# The unit step behind $\zeta(-3)=1/120$: imperfect mirrors in the Casimir pressure

## 1. The assumption

For $0<a\le 1$ the Hurwitz zeta function is $\zeta(\sigma,a)=\sum_{n\ge0}(n+a)^{-\sigma}$ for $\sigma>1$, and its analytic continuation elsewhere. The integral representation used below rests on the geometric series

$$\sum_{n\ge0}e^{-(n+a)t}=\frac{e^{-at}}{1-e^{-t}},\qquad t>0 .$$

**Assumption examined:** each step of the series multiplies by $e^{-t}$ with coefficient one. In a cavity one step is one round trip of a wave, and coefficient one means perfect mirrors. With a coefficient $\rho$, the denominator becomes $1-\rho e^{-t}$.

## 2. Where it enters the Hurwitz formula

**Contour form.** Let $C$ come from $-\infty$ below the negative real axis, circle the origin counter-clockwise inside $|z|<2\pi$, and return to $-\infty$ above the axis, with $-\pi\le\arg z\le\pi$. Define

$$I(\sigma)=\int_C z^{\sigma-1}\frac{e^{az}}{1-e^{z}}\,dz .$$

For $\sigma>1$ the circle can be shrunk to zero. The two edges of the cut give

$$I(\sigma)=\left(e^{-i\pi(\sigma-1)}-e^{i\pi(\sigma-1)}\right)\int_0^\infty\frac{t^{\sigma-1}e^{-at}}{1-e^{-t}}\,dt
=2i\sin(\pi\sigma)\,\Gamma(\sigma)\,\zeta(\sigma,a).$$

The last step integrates the geometric series term by term. With $\Gamma(\sigma)\Gamma(1-\sigma)=\pi/\sin\pi\sigma$,

$$\zeta(\sigma,a)=\frac{\Gamma(1-\sigma)}{2\pi i}\,I(\sigma).$$

$I$ is entire in $\sigma$, so this continues $\zeta(\sigma,a)$ to $\sigma<0$. Set $\sigma=1-s$ with $s>1$.

**Closing the contour.** Compare $C$, cut off at $|z|=R$, with the circle $|z|=R=(2N+1)\pi$.

- On these circles $e^{az}/(1-e^z)$ is bounded independently of $N$: the circles keep a fixed distance from the poles, and $0<a\le1$ controls both $\mathrm{Re}\,z\to\pm\infty$.
- The circle integral is therefore $O(R^{1-s})$ and vanishes for $s>1$.
- The poles between the contours are $z_n=2\pi i n$, $n\ne0$. **Their position is set by the coefficient one in $1-e^z$.**
- The residue at $z_n$ is $-z_n^{-s}e^{az_n}$, and $C$ equals the circle minus the enclosed poles.

Hence $I(1-s)=2\pi i\sum_{n\neq0}z_n^{-s}e^{az_n}$. Pairing $n$ with $-n$ gives the Hurwitz formula:

$$\boxed{\;\zeta(1-s,a)=\frac{2\,\Gamma(s)}{(2\pi)^s}\sum_{n=1}^{\infty}\frac{\cos(\pi s/2-2\pi na)}{n^s}\;}\qquad s>1,\;0<a\le1 .$$

**Special values.** For $a=1$ this is Riemann's functional equation,

$$\zeta(1-s)=2\,\Gamma(s)(2\pi)^{-s}\cos(\pi s/2)\,\zeta(s).$$

For $s=m+1$ with integer $m\ge1$ the integrand is single-valued, and $C$ collapses to a circle about $0$. With $ze^{az}/(e^z-1)=\sum_k B_k(a)z^k/k!$,

$$\zeta(-m,a)=-\frac{B_{m+1}(a)}{m+1},\qquad \zeta(-1)=-\frac1{12},\qquad \zeta(-3)=\frac1{120}.$$

## 3. Where it enters the Casimir pressure

Premises: two identical, parallel, smooth half-spaces with a local isotropic permittivity, a vacuum gap $d$, and zero temperature. Let $p>0$ denote attraction per area. With imaginary frequency $\xi$ and in-plane wave number $k$, define

$$\kappa=\sqrt{k^2+\xi^2/c^2},\qquad \mu=\frac{\xi}{c\kappa}\in[0,1],\qquad t=2\kappa d .$$

The Lifshitz formula then reads

$$p=\frac{\hbar c}{32\pi^2d^4}\sum_{j=\mathrm{TE,TM}}\int_0^1d\mu\int_0^\infty\frac{t^3\,dt}{\rho_j^{-1}e^{t}-1},\qquad \rho_j=r_j^2 ,$$

where $r_j$ is the reflection amplitude of one plate. The fraction is the series $\sum_{m\ge1}\rho_j^m e^{-mt}$ over round trips.

**Ideal mirrors:** $\rho_j=1$. The functional equation at $s=4$ gives

$$\int_0^\infty\frac{t^3\,dt}{e^t-1}=\Gamma(4)\,\zeta(4)=8\pi^4\zeta(-3),$$

$$p_0=\frac{\pi^2\hbar c}{2d^4}\,\zeta(-3)=\frac{\pi^2\hbar c}{240\,d^4}.$$

The zeros of $1-e^{-t}$ lie at $t=2\pi i n$, so $\kappa=i\pi n/d$. These are the standing waves $k_z=\pi n/d$, and they coincide with the poles of Section 2.

## 4. Dropping it: a metal with finite penetration depth

**Model.** Lossless plasma, $\varepsilon(i\xi)=1+c^2/(\delta^2\xi^2)$, with penetration depth $\delta$. Inside the metal the decay constant is $\kappa'=\sqrt{\kappa^2+1/\delta^2}$. Write

$$x=\kappa\delta=\frac{\eta t}{2},\qquad \eta=\frac{\delta}{d}.$$

The Fresnel amplitudes $r_{\rm TE}=(\kappa-\kappa')/(\kappa+\kappa')$ and $r_{\rm TM}=(\varepsilon\kappa-\kappa')/(\varepsilon\kappa+\kappa')$ give

$$\rho_{\rm TE}=\left(\sqrt{1+x^2}-x\right)^4,\qquad
\rho_{\rm TM}=\left(\frac{1-u}{1+u}\right)^2,\qquad
u=\frac{\mu^2x\sqrt{1+x^2}}{1+\mu^2x^2}.$$

To first order in $x$,

$$\rho_j=1-4w_jx=1-2w_j\eta t,\qquad w_{\rm TE}=1,\quad w_{\rm TM}=\mu^2 .$$

**Relative loss.** Let $L=1-p/p_0$. Subtracting the two integrands gives, without expansion,

$$L=\frac{15}{2\pi^4}\sum_j\int_0^1d\mu\int_0^\infty t^3\,\frac{e^t(1-\rho_j)}{(e^t-1)(e^t-\rho_j)}\,dt .$$

**Bound.** Both polarizations obey $0\le1-\rho_j\le4x=2\eta t$:

- TE: $\rho_{\rm TE}=e^{-4\,\mathrm{arsinh}\,x}$, so $1-\rho_{\rm TE}\le4\,\mathrm{arsinh}\,x\le4x$.
- TM: $1-\rho_{\rm TM}=4u/(1+u)^2\le4u$. Since $u$ grows with $\mu^2$, its value at $\mu=1$ gives $u\le x/\sqrt{1+x^2}\le x$.

The integrand of $L/\eta$ therefore stays below $2t^4e^t/(e^t-1)^2$, which is integrable. By dominated convergence the limit $\eta\to0$ may be taken under the integral.

**Limit.** Integration by parts returns the same zeta value:

$$\int_0^\infty\frac{t^4e^t}{(e^t-1)^2}\,dt=4\int_0^\infty\frac{t^3}{e^t-1}\,dt=32\pi^4\zeta(-3)=\frac{4\pi^4}{15}.$$

The polarization weights add to $\int_0^1(1+\mu^2)\,d\mu=4/3$. Thus

$$\lim_{\eta\to0}\frac{L}{\eta}=\frac{15}{2\pi^4}\cdot\frac43\cdot2\cdot\frac{4\pi^4}{15}=\frac{16}{3},$$

$$\boxed{\;p=\frac{\pi^2\hbar c}{240\,d^4}\left[1-\frac{16}{3}\,\frac{\delta}{d}+o\!\left(\frac{\delta}{d}\right)\right]\;}$$

The bound on $1-\rho_j$, inserted in the integral for $L$, also gives $0\le L\le8\,\delta/d$ for every $\delta/d$ in this model.

The plot below shows the relative loss $L$ against $\delta/d$, the only parameter on which it depends in this model. The full result starts along the first correction and then bends below it, so the linear term overestimates the loss increasingly as $\delta/d$ grows. Both stay below the bound.

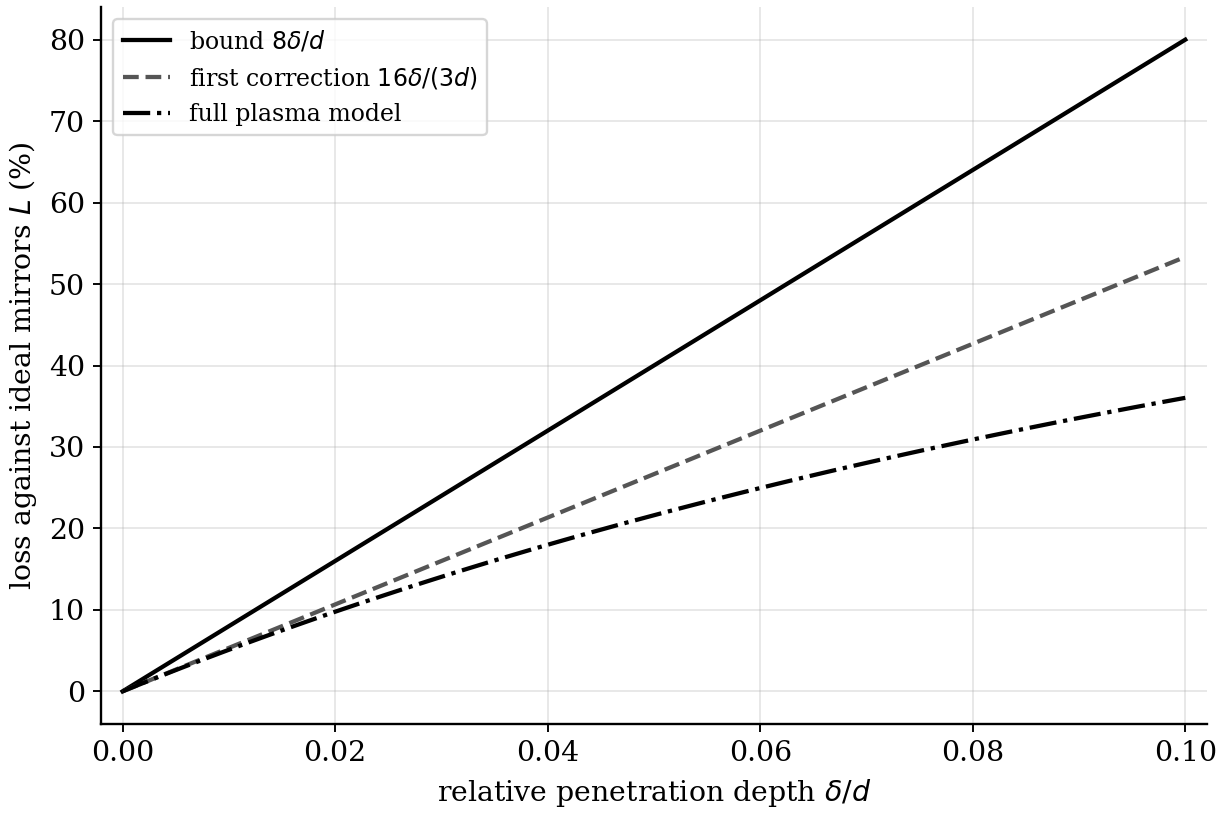

## 5. The same correction as a shift of the poles

For TE waves the condition $1-\rho e^{-t}=0$ reads $t+4\,\mathrm{arsinh}(\eta t/2)=2\pi i n$. With $t=iy$ and $y=2k_zd$,

$$y+4\arcsin\frac{\eta y}{2}=2\pi n .$$

At fixed $n$ and small $\eta$ this gives $y_n=2\pi n/(1+2\eta)$ to first order, so

$$k_z=\frac{\pi n}{d+2\delta}.$$

The TE waves see a gap widened by $\delta$ at each plate. At fixed $\mu$ the TM factor $\rho_{\rm TM}e^{-t}$ equals, to the same order, $e^{-t(1+2\mu^2\eta)}$, which is a gap $d+2\mu^2\delta$.

Since $p_0\propto d^{-4}$, a gap $d+2w\delta$ lowers the pressure by the fraction $8w\delta/d$. The mean over both polarizations and over $\mu$ is

$$\frac12\left(8+\frac83\right)\frac{\delta}{d}=\frac{16}{3}\frac{\delta}{d},$$

in agreement with Section 4.

## 6. Size for plates 1 µm apart

The pair of Au plates is represented by the plasma model with an assumed penetration depth $\delta$ = 20 nm. The gap is $d$ = 1000 nm. The ideal pressure contains no material parameter; the corrected values are the model's, not measured properties of Au.

The expansion parameter is $\delta/d$ = 0.0200. The full model value comes from numerical integration of the Lifshitz formula with the $\rho_j$ of Section 4.

| Quantity | Attraction (Pa) | Loss against ideal (%) |
|---|---|---|
| Ideal mirrors, $\rho_j=1$ | 0.00130 | 0 |
| First correction | 0.00116 | 10.7 |
| Full plasma model | 0.00117 | 9.77 |

- The first correction removes 1.39 × 10⁻⁴ Pa from the ideal attraction.
- It exceeds the full model loss by 0.894 percentage points. The higher orders together thus act against the first.
- The lowest TE standing wave, from the arcsine condition, has $k_z$ equal to 0.9615 times $\pi/d$.

**Gap for a prescribed tolerance.** The bound $L\le8\delta/d$ guarantees a relative loss of at most 0.01 once $d\ge8\delta/L_{\max}$, where $L_{\max}$ is that tolerance. For the assumed $\delta$ this gap is 16000 nm.

**Conclusion.** The value $\zeta(-3)=1/120$ remains in the first correction. What changes is the step of the series: its coefficient one becomes $\rho_j$. The dependence of $\rho_{\rm TE}$ on $t$ moves the TE poles with $n\ne0$ from $2\pi i n$ to $2\pi i n/(1+2\eta)$ to first order, toward the origin, and the attraction falls by the fraction $16\delta/(3d)$ to first order.